# Temperature of the minimum spontaneous etch rate

## 1. Premises and conventions

A tungsten surface at temperature $T$ is exposed to XeF$_2$ vapour. The following premises define the model.

1. The gas is ideal and at rest, with pressure $p$ and temperature $T_g$. Both are held fixed while $T$ is changed. The impinging flux $J$, in molecules per area and time, therefore does not depend on $T$.
2. An impinging molecule is trapped intact with probability $\alpha$, where $0<\alpha<1$ and $\alpha$ does not depend on $T$. The trapped molecule is the precursor.
3. A precursor either desorbs intact or reacts irreversibly. The two rate constants are
$$k_d=\nu_d e^{-E_d/kT},\qquad k_r=\nu_r e^{-E_r/kT},$$
with positive constants $\nu_d,\nu_r,E_d,E_r$. The desorption barrier is the larger one, $E_d>E_r$.
4. Precursors are so dilute that they neither block sites nor influence one another.
5. A molecule that is not trapped reacts directly with probability $b\,e^{-E/kT}$, where $0<b\le 1$ and $E>0$ are constants. Otherwise it returns to the gas.
6. The surface is in a steady state, and all fluorine of the reacted molecules leaves as WF$_6$:
$$\mathrm{W}+3\,\mathrm{XeF_2}\rightarrow \mathrm{WF_6}+3\,\mathrm{Xe}.$$

Here $k$ is the Boltzmann constant, energies are per molecule, and $\beta=1/kT$. The reaction probability $s$ is the fraction of impinging XeF$_2$ molecules that react. By premise 6, one tungsten atom is removed for every three reacted molecules, so the removal rate in atoms per area and time is
$$R=\tfrac13 J s. \tag{1}$$
Since $J$ is independent of $T$, the rate $R$ and the probability $s$ have their minimum at the same surface temperature.

## 2. The precursor channel

A precursor formed at time zero is still on the surface at time $t$ with probability $e^{-(k_r+k_d)t}$, because its two possible fates are independent first-order processes. It reacts between $t$ and $t+dt$ with probability $k_r e^{-(k_r+k_d)t}dt$. The probability that it reacts at all is
$$\int_0^\infty k_r e^{-(k_r+k_d)t}\,dt=\frac{k_r}{k_r+k_d}=\frac{r}{1+r},\qquad r=\frac{k_r}{k_d}. \tag{2}$$
Inserting the rate constants gives
$$r=\frac{\nu_r}{\nu_d}\,e^{\beta D},\qquad D=E_d-E_r>0. \tag{3}$$
The ratio $r$ grows on cooling, because desorption has the higher barrier and slows down more than reaction does.

The contribution of this channel to $s$ is $\alpha r/(1+r)$. The precursor is called weakly reacting when $r\ll1$. The contribution then becomes
$$\alpha r=A e^{\beta D},\qquad A=\alpha\frac{\nu_r}{\nu_d}. \tag{4}$$
The replacement of $\alpha r/(1+r)$ by $\alpha r$ overstates the channel by the relative amount
$$\frac{\alpha r-\alpha r/(1+r)}{\alpha r/(1+r)}=r,$$
so $r$ itself measures the error of this step.

## 3. The total reaction probability

The fraction $1-\alpha$ of the molecules is not trapped and reacts by premise 5. This activated channel contributes $(1-\alpha)b\,e^{-\beta E}$. Trapped and untrapped molecules are disjoint groups, so the contributions add:
$$s(\beta)=A e^{\beta D}+B e^{-\beta E},\qquad B=(1-\alpha)b. \tag{5}$$
All four constants $A,B,D,E$ are positive. The first term falls with rising temperature and the second one rises.

## 4. The minimum

The first two derivatives of (5) with respect to $\beta$ are
$$\frac{ds}{d\beta}=AD\,e^{\beta D}-BE\,e^{-\beta E}, \tag{6}$$
$$\frac{d^2s}{d\beta^2}=AD^2e^{\beta D}+BE^2e^{-\beta E}>0. \tag{7}$$
By (7), $s$ is strictly convex in $\beta$ and has at most one stationary point, which is then its global minimum. Setting (6) to zero and multiplying by $e^{\beta E}/(AD)$ gives
$$e^{\beta(D+E)}=\frac{BE}{AD}.$$
The logarithm of both sides yields
$$\beta_m=\frac{L}{D+E},\qquad L=\ln\frac{BE}{AD}. \tag{8}$$
A positive finite temperature requires $\beta_m>0$. Since $D+E>0$, this means $L>0$, or $BE>AD$. Under this condition
$$\boxed{\,kT_m=\frac{D+E}{\ln\left[BE/(AD)\right]}\,} \tag{9}$$
The map from $\beta$ to $T=1/(k\beta)$ is one-to-one for positive $\beta$, so the minimum over $\beta>0$ is also the minimum over $T>0$.

If instead $BE\le AD$, then $e^{\beta(D+E)}>1\ge BE/(AD)$ for every $\beta>0$, and (6) is positive throughout. The reaction probability then falls steadily as $T$ rises, and there is no minimum at a finite temperature.

## 5. Depth and shape of the minimum

Let $s_m=s(\beta_m)$. At the minimum the two terms of (6) are equal, so the two channels stand in the ratio
$$\frac{A e^{\beta_mD}}{B e^{-\beta_mE}}=\frac{E}{D}. \tag{10}$$
The channels therefore contribute equally at $T_m$ if and only if $D=E$. Together with $s_m=Ae^{\beta_mD}+Be^{-\beta_mE}$, the ratio (10) gives
$$Ae^{\beta_mD}=\frac{E}{D+E}\,s_m,\qquad Be^{-\beta_mE}=\frac{D}{D+E}\,s_m. \tag{11}$$
The first of these, with $e^{\beta_mD}=[BE/(AD)]^{D/(D+E)}$ from (8), becomes
$$s_m=\frac{D+E}{E}\,A\left(\frac{BE}{AD}\right)^{D/(D+E)}.$$
Collecting the powers of each constant leads to
$$s_m=(D+E)\left(\frac{A}{E}\right)^{E/(D+E)}\left(\frac{B}{D}\right)^{D/(D+E)}. \tag{12}$$

Away from the minimum, put $\beta=\beta_m+\delta$. The first term of (5) is multiplied by $e^{D\delta}$ and the second by $e^{-E\delta}$. With (11),
$$\frac{s}{s_m}=\frac{E\,e^{D\delta}+D\,e^{-E\delta}}{D+E}. \tag{13}$$
In the expansion of (13) the linear terms cancel. The quadratic coefficient is $(ED^2+DE^2)/[2(D+E)]=DE/2$. Since
$$\delta=\frac1{kT}-\frac1{kT_m}=-\frac{T-T_m}{kT_m^2}+O\!\left((T-T_m)^2\right),$$
the shape near the minimum is
$$\frac{s}{s_m}=1+\frac{DE}{2k^2T_m^4}(T-T_m)^2+O\!\left((T-T_m)^3\right). \tag{14}$$

## 6. Effect of the binding strength

Let the desorption barrier $E_d$ change while $E_r$, $E$, $\alpha$, $b$ and the prefactors stay fixed. Then $D$ changes by the same amount as $E_d$, and $\partial L/\partial D=-1/D$. Differentiating $kT_m=(D+E)/L$ gives
$$\frac{\partial(kT_m)}{\partial E_d}=\frac1L+\frac{D+E}{L^2D}=\frac1L\left(1+\frac{kT_m}{D}\right)>0. \tag{15}$$
Stronger binding thus moves the minimum to higher temperature. It lengthens the stay of the precursor, and more heating is needed before the activated channel takes over.

## 7. The minimum without the weak-reaction limit

Stronger binding also raises $r$, so the step from (2) to (4) needs a check at the minimum. Keeping the full branching probability gives
$$s_f(\beta)=\frac{\alpha r}{1+r}+B e^{-\beta E},\qquad r=\frac{A}{\alpha}e^{\beta D}. \tag{16}$$
Since $dr/d\beta=Dr$ and $d[r/(1+r)]/dr=1/(1+r)^2$,
$$\frac{ds_f}{d\beta}=\frac{AD\,e^{\beta D}}{(1+r)^2}-BE\,e^{-\beta E}. \tag{17}$$
This derivative is positive, zero or negative according to whether
$$g(\beta)=\beta(D+E)-2\ln(1+r)$$
is larger than, equal to or smaller than $L$. The slope of $g$ is
$$g'(\beta)=D+E-\frac{2Dr}{1+r}>E-D.$$
Let $E>D$ and $L>0$. Then $g$ rises without bound from $g(0)=-2\ln(1+A/\alpha)<0$ and passes $L$ once, at some $\beta_f>0$. There $ds_f/d\beta$ changes from negative to positive, so $\beta_f$ is the minimum of $s_f$. With $r_f=r(\beta_f)$ and $T_f=1/(k\beta_f)$, the condition $g(\beta_f)=L$ reads
$$\beta_f(D+E)=L+2\ln(1+r_f).$$
Division by $\beta_m(D+E)=L$ gives
$$\frac{T_m}{T_f}=1+\frac{2\ln(1+r_f)}{L}. \tag{18}$$
The full minimum lies below $T_m$, and the two coincide in the limit $r_f\to0$.

## 8. Illustration: XeF$_2$ on tungsten with a strongly bound precursor

The example is a model of a tungsten surface in XeF$_2$ vapour. Its surface parameters are assumed, so the results belong to the model and are not measured properties of tungsten.

| Quantity | Value | Status |
|---|---|---|
| Trapping probability $\alpha$ | 0.5 | assumed |
| Desorption barrier $E_d$ | 0.80 eV | assumed |
| Reaction barrier $E_r$ | 0.65 eV | assumed |
| Desorption prefactor $\nu_d$ | 10¹⁵ s$^{-1}$ | assumed |
| Reaction prefactor $\nu_r$ | 10¹¹ s$^{-1}$ | assumed |
| Direct-reaction prefactor $b$ | 0.5 | assumed |
| Direct-reaction barrier $E$ | 0.20 eV | assumed |
| Site density $N$ | 10¹⁵ cm$^{-2}$ | assumed |
| XeF$_2$ pressure $p$ | 1 Pa | given |
| Gas temperature $T_g$ | 300 K | given |
| XeF$_2$ molecular mass $m$ | 169.29 amu | given |

**Constants of the two channels.** From (3), (4) and (5), $D=$ 0.150 eV, $A=$ 5.00 × 10⁻⁵ and $B=$ 0.250. The argument of the logarithm is $BE/(AD)=$ 6670, which exceeds 1, so a minimum exists. Its logarithm is $L=$ 8.80.

**Temperature of the minimum.** Equation (9) gives $kT_m=$ 39.8 meV, or
$$T_m=\frac{D+E}{kL},$$
which is 461.3 K. The desorption barrier equals 20.1 times $kT_m$.

**Reaction probability.** The table evaluates both terms of (5) at $T_m$ and at one given temperature on either side.

| $T$ (K) | $Ae^{D/kT}$ | $Be^{-E/kT}$ | $s$ |
|---|---|---|---|
| 400 | 0.00388 | 7.55 × 10⁻⁴ | 0.00464 |
| 461.3 | 0.00218 | 0.00163 | 0.00381 |
| 540 | 0.00126 | 0.00340 | 0.00465 |

The precursor channel is the larger one at the lower temperature, and the activated channel is the larger one at the higher temperature. At $T_m$ their ratio is 1.33, equal to $E/D$ as (10) requires.

The minimum of $s$, at $T_m=$ 461.3 K, lies at a lower temperature than the crossing of the two channels. The plot shows both terms of (5) and their sum against the surface temperature, with the surface parameters held at their assumed values.

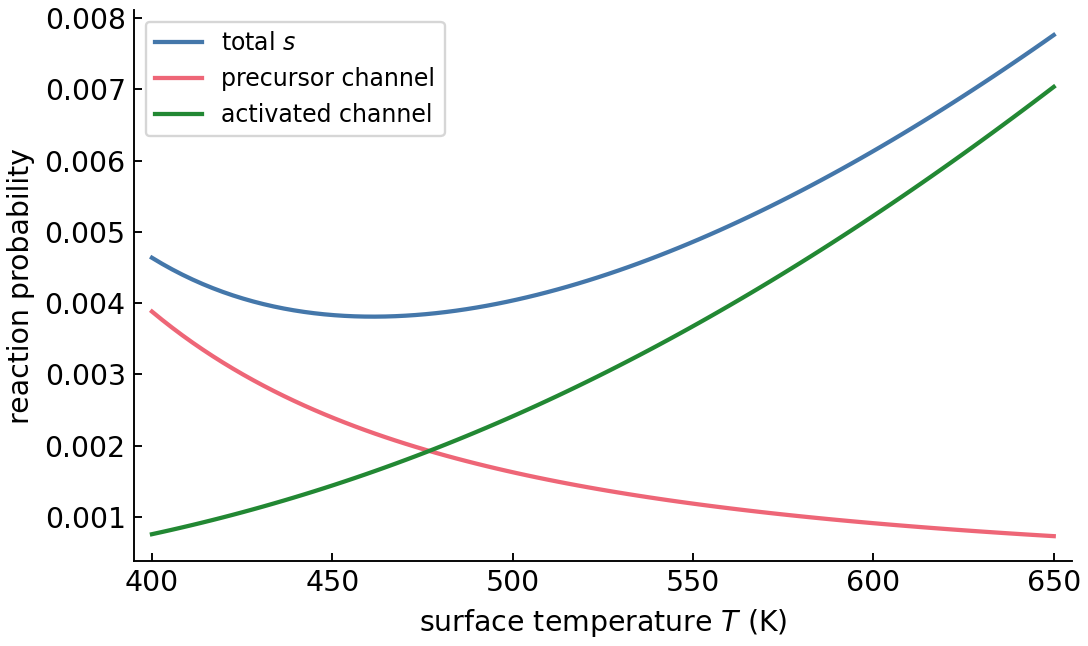

**Removal rate.** For an ideal gas at rest, the Hertz–Knudsen formula gives the flux
$$J=\frac{p}{\sqrt{2\pi m kT_g}},$$
which is 1.17 × 10¹⁸ cm$^{-2}$ s$^{-1}$. By (1), the smallest removal rate in the weak-reaction limit is 1.48 × 10¹⁵ tungsten atoms per cm$^2$ and second.

**Check of the dilute premise.** In the steady state, trapping balances loss. With $q$ the number of precursors per site,
$$\alpha J=Nq(k_d+k_r),\qquad q=\frac{\alpha J}{N(k_d+k_r)}.$$
At $T_m$ this is $q=$ 3.2 × 10⁻⁴, and at 400 K it is $q=$ 0.0070. Both rate constants rise with temperature, so $q$ is smaller at every higher temperature. Over the range of the table, fewer than one site in a hundred is occupied.

**Check of the weak-reaction limit.** At 400 K the branching ratio is $r=$ 0.0078, and by (3) it decreases on heating. Here $E>D$, so the result of Section 7 applies. The zero of (17) lies at $T_f=$ 460.8 K, which is 0.46 K below $T_m$.

**Effect of binding.** By (15), raising $E_d$ by 10 meV raises $T_m$ by 16.7 K to first order, with the other parameters fixed.

In the weak-reaction limit and for the assumed parameters, the spontaneous etch rate of the model surface is therefore smallest at $T_m=$ 461.3 K, where the reaction probability is 0.00381.